Hi Noor,

Yes, you can get the double-ionization energy of Be from your two electron lines, with no separate measurement.

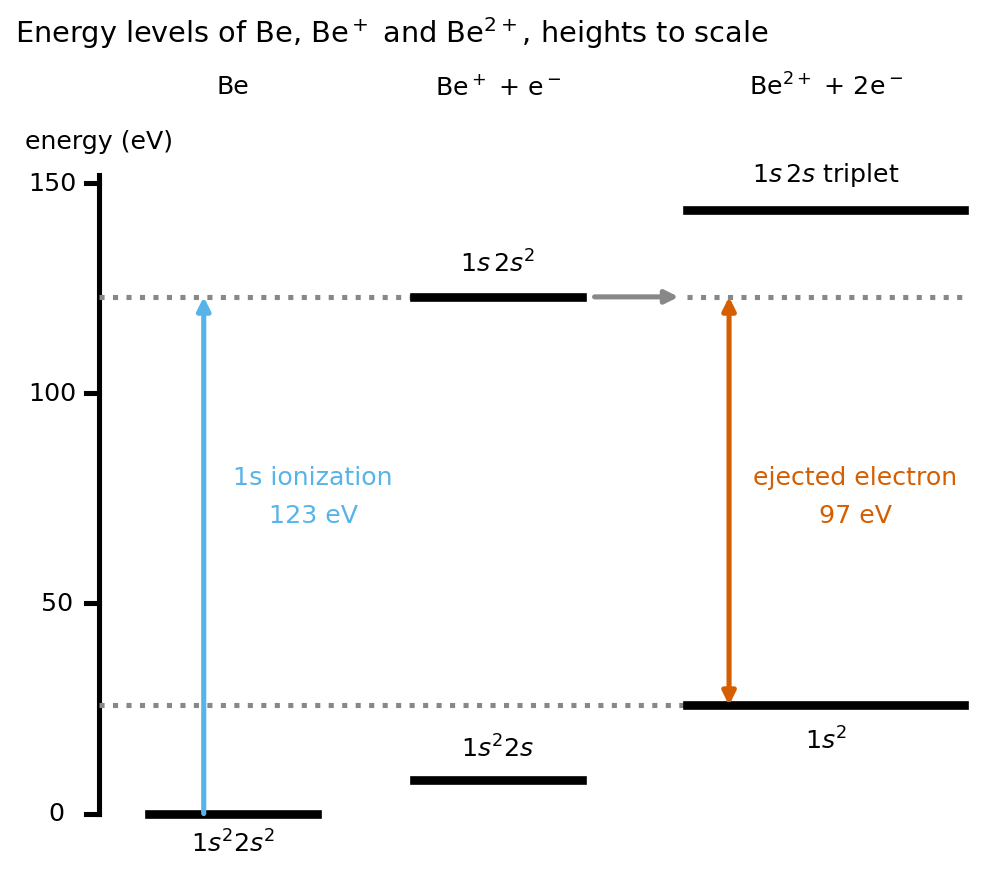

Take 140 eV photons. The blue arrow uses 123 eV to remove a 1s electron, so the photoelectron leaves with 17 eV. The hole then fills and the second electron carries off the orange 97 eV. Subtract both kinetic energies from 140 eV, then check the result where the lower dotted line meets the energy axis. That height is the cost of taking both 2s electrons from the neutral atom, although your experiment starts by removing a 1s electron.

The position of the core-hole level cancels: raise the $1s\,2s^2$ bar by 1 eV and the photoelectron loses what the ejected electron gains. The final ion is unambiguous too. Follow the upper dotted line to the right: it passes below the $1s\,2s$ triplet, so the decay can only end in $1s^2$.

Use the energy balance for your data, but don't calibrate against my numbers. The neutral atom is Hartree–Fock, and the core-hole and Be$^{2+}$ levels include correlation only within s orbitals, so the real levels will be shifted.

Best,
Tomasz